\section*{Unipolar--bipolar crossover inferred from forward drops}

\paragraph{Data.}
The readings below are made for the exercise. They stand for 4H-SiC Schottky diodes of three breakdown voltages $V_B$ and for a PiN diode, all at $J=100$ A/cm$^2$. Forward drops are in V.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & Schottky, 2 kV & Schottky, 4 kV & Schottky, 6 kV & PiN \\ \hline
300 & 1.09 & 1.48 & 2.15 & 2.98 \\
450 & 1.14 & 2.20 & 3.93 & 2.70
\end{tabular}
\end{center}

Standard errors are $\sigma=0.01$ V for each Schottky drop and $\sigma_j=0.02$ V for each PiN drop. All errors are independent; $J$, $T$ and the tabulated $V_B$ carry none. Sought are the parameters of the drift layer, the crossover voltage $V_X$ at which both diode types have the same drop, and their errors.

\paragraph{Model.}
Premises:
\begin{itemize}
\item The Schottky drift layer is uniformly $n$-doped with density $N$, fully ionised, and just depleted when the peak field reaches $E_c$. The built-in voltage is dropped against $V_B$.
\item All Schottky diodes share $\varepsilon$, $\mu$ and $E_c$. Of these, $\mu$ alone depends on $T$.
\item The Schottky threshold $V_0$ and the PiN drop $V_j$ depend on $T$, but not on $J$ or $V_B$.
\item The drift layer is the sole series resistance of the Schottky diode, and its whole thickness $W$ conducts in forward bias.
\end{itemize}
Poisson's equation gives a field that falls linearly to zero across $W$:
\begin{equation}
E_c=\frac{qNW}{\varepsilon},\qquad V_B=\frac{E_cW}{2}.
\end{equation}
Hence $W=2V_B/E_c$ and $N=\varepsilon E_c^2/(2qV_B)$. The resistance times area is
\begin{equation}
R=\frac{W}{q\mu N}=\frac{4V_B^2}{K},\qquad K=\varepsilon\mu E_c^3 .
\end{equation}
The Schottky drop is therefore a straight line in $x=V_B^2$:
\begin{equation}
V_S=V_0+s\,x,\qquad s=\frac{4J}{K}.
\label{eq:line}
\end{equation}
Setting $V_S=V_j$ gives
\begin{equation}
V_X=\sqrt{\frac{V_j-V_0}{s}}=\sqrt{\frac{(V_j-V_0)\,\varepsilon\mu E_c^3}{4J}} .
\label{eq:vx}
\end{equation}
Since $s>0$, the Schottky diode has the lower drop for $V_B<V_X$.

\paragraph{Inversion.}
Let bars denote means over the three Schottky diodes and $S=\sum_i(x_i-\bar x)^2$. Least squares gives
\begin{equation}
s=\frac{1}{S}\sum_i(x_i-\bar x)V_i,\qquad V_0=\bar V-s\bar x .
\end{equation}
Then $K=4J/s$, and \eqref{eq:vx} gives $V_X$. The readings fix $K$, not its factors: any $\varepsilon,\mu,E_c$ with the same product $\varepsilon\mu E_c^3$ give the same line.

\paragraph{Errors.}
The slope error is $\delta s=\sum_i(x_i-\bar x)\,\delta V_i/S$, so $\sigma_s=\sigma/\sqrt S$. Because $\sum_i(x_i-\bar x)=0$, $\delta s$ and $\delta\bar V$ are uncorrelated, and
\begin{equation}
\sigma_{V_0}^2=\sigma^2\left(\frac13+\frac{\bar x^2}{S}\right),\qquad \frac{\sigma_K}{K}=\frac{\sigma_s}{s}\quad\text{(first order)}.
\end{equation}
For the crossover write $X=V_X^2=\bar x+(V_j-\bar V)/s$. To first order
\begin{equation}
\delta X=\frac{\delta V_j-\delta\bar V-(X-\bar x)\,\delta s}{s},
\end{equation}
and with $\delta V_X=\delta X/(2V_X)$
\begin{equation}
\sigma_{V_X}=\frac{1}{2sV_X}\sqrt{\sigma_j^2+\frac{\sigma^2}{3}+\frac{(X-\bar x)^2\sigma^2}{S}} .
\label{eq:err}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & 300 K & 450 K \\ \hline
$V_0$ (V) & 0.954 $\pm$ 0.010 & 0.797 $\pm$ 0.010 \\
$s$ (V/kV$^2$) & 0.0332 $\pm$ 0.0004 & 0.0871 $\pm$ 0.0004 \\
$K$ (W/cm$^2$) & $1.21 \times 10^{10}$ & $4.59 \times 10^{9}$ \\
$\sigma_K/K$ (percent) & 1.3 & 0.50 \\
$V_X$ (kV) & 7.82 $\pm$ 0.05 & 4.67 $\pm$ 0.03
\end{tabular}
\end{center}

The sums of squared residuals over $\sigma^2$ are 0.37 and 1.2; three readings less two fitted parameters give an expectation of 1.

At 300 K the crossover lies above the largest tabulated $V_B$, so the last term of \eqref{eq:err} is that of an extrapolation. At 450 K it lies within the tabulated span.

The fitted Schottky drop meets the PiN drop of the same temperature at a much lower $V_B$ at 450 K than at 300 K, mainly because its curve rises more steeply. The figure shows the fits $V_0+sV_B^2$ with the Schottky readings, and the PiN drops as horizontal lines, all at $J=100$ A/cm$^2$.

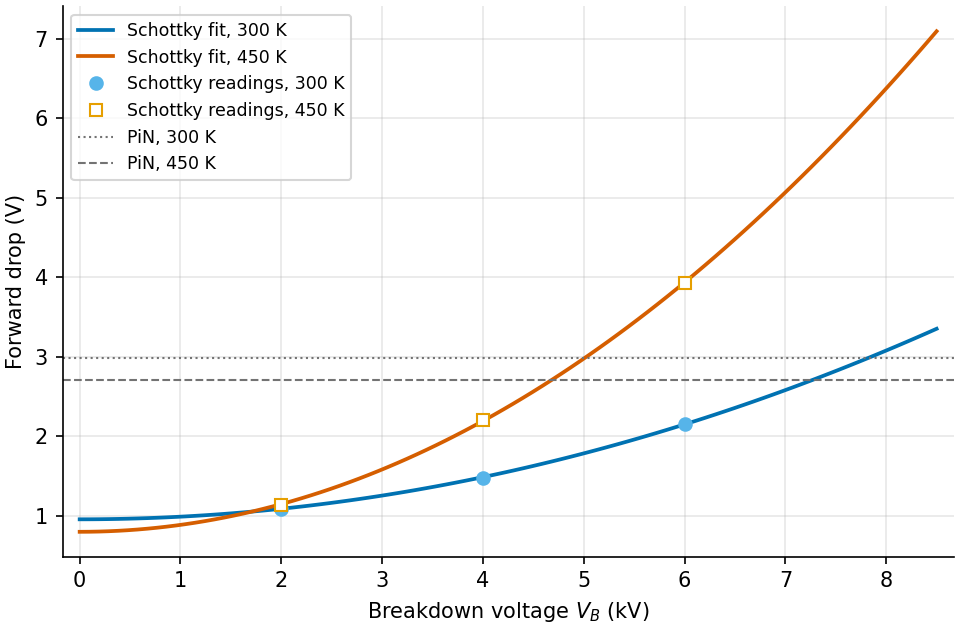

From the lower to the higher temperature $V_X^2$ is multiplied by 0.381 through $K$ and by 0.939 through $V_j-V_0$. The fall in $K$ is the larger cause.

\paragraph{Mobility exponent.}
Let $\mu\propto T^{-m}$ between the two temperatures $T_1<T_2$. With $\varepsilon$ and $E_c$ fixed,
\begin{equation}
m=\frac{\ln(s_2/s_1)}{\ln(T_2/T_1)},\qquad
\sigma_m=\frac{\sigma_s\sqrt{s_1^{-2}+s_2^{-2}}}{\ln(T_2/T_1)} .
\end{equation}
The data give $m=$ 2.38 $\pm$ 0.03.

\paragraph{What the PiN drop says about the plasma.}
Let the electron quasi-Fermi level be flat from the $n^+$ contact to the right edge of the middle layer, and the hole level flat from the $p^+$ contact to its left edge. With Boltzmann statistics, a uniform gap $E_g$, and an electrostatic drop $V_M\ge0$ across the middle layer,
\begin{equation}
qV_j=E_g+qV_M+2k_BT\ln\theta,\qquad \theta=\sqrt{\frac{n_R\,p_L}{N_CN_V}} .
\end{equation}
Here $n_R$ and $p_L$ are the electron density at the right edge and the hole density at the left edge; $N_C$ and $N_V$ are the effective densities of states. Thus $V_j$ is $E_g/q$ plus the modulated drop $V_M$, lowered by the logarithm when $\theta<1$. Since $V_M\ge0$,
\begin{equation}
\theta\le\exp\left(-\frac{E_g-qV_j}{2k_BT}\right).
\end{equation}
Take $E_g=3.26$ eV (compiled value, Deguchi 2016, temperature not stated), assumed to hold at 300 K. The exercise reading then gives $\theta\le$ 0.0044. A shift of $V_j$ by $\pm\sigma_j$ multiplies or divides this bound by 1.47.

\paragraph{Package limit.}
Let a package remove $P=200$ W/cm$^2$ from a diode that conducts continuously. At crossover both drops equal $V_j$, so $J=P/V_j$ and
\begin{equation}
V_{X,P}=\sqrt{\frac{V_j(V_j-V_0)K}{4P}} .
\end{equation}
The PiN reading enters twice, and its two contributions add before squaring:
\begin{equation}
\left(\frac{2\sigma_{V_{X,P}}}{V_{X,P}}\right)^2=\left(\frac1{V_j}+\frac1{V_j-V_0}\right)^2\sigma_j^2+\frac{\sigma^2/3+(X-\bar x)^2\sigma^2/S}{(V_j-V_0)^2} .
\end{equation}
Result: 9.54 $\pm$ 0.09 kV at 300 K and 5.43 $\pm$ 0.05 kV at 450 K.

\paragraph{Lifetime from a switched crossover.}
One more reading made for the exercise: at 450 K, the same $J$, frequency $f=50$ s$^{-1}$ and on-state fraction $D=0.5$, the two diode types dissipate equal mean power at $V_B=V_f=5.5$ kV. Its independent standard error is $\sigma_f=0.1$ kV.

The stored charge per area obeys $\dot Q=J-Q/\tau$. From $Q(0)=0$ it grows as $Q=J\tau(1-e^{-t/\tau})$; take $Q=J\tau$ at turn-off. Let all of it be extracted at reverse voltage $V_B$, with no other switching loss in either diode. Equal power means
\begin{equation}
DJ(V_0+sV_f^2)=DJV_j+fJ\tau V_f ,
\end{equation}
\begin{equation}
\tau=\frac{Ds\,(V_f^2-V_X^2)}{fV_f} .
\end{equation}
Solved for the voltage instead,
\begin{equation}
V_f=g+\sqrt{g^2+V_X^2},\qquad g=\frac{f\tau}{2Ds},
\end{equation}
which rises with $f$ from $V_X$ at $f=0$. The error follows from $sV_f^2+V_0=\bar V+s(V_f^2-\bar x)$:
\begin{equation}
\sigma_\tau^2=\frac{D^2}{f^2V_f^2}\left[\sigma_j^2+\frac{\sigma^2}{3}+\frac{(V_f^2-\bar x)^2\sigma^2}{S}\right]+\frac{D^2s^2}{f^2}\left(1+\frac{V_X^2}{V_f^2}\right)^2\sigma_f^2 .
\end{equation}
The data give $\tau=1.33 \times 10^{-6}$ s with a relative error of 12 percent; the $\sigma_f$ term is the larger. At this $\tau$ the charge at the end of the on-time $D/f$ falls short of $J\tau$ by the fraction $e^{-D/(f\tau)}$, with $D/(f\tau)=7500$.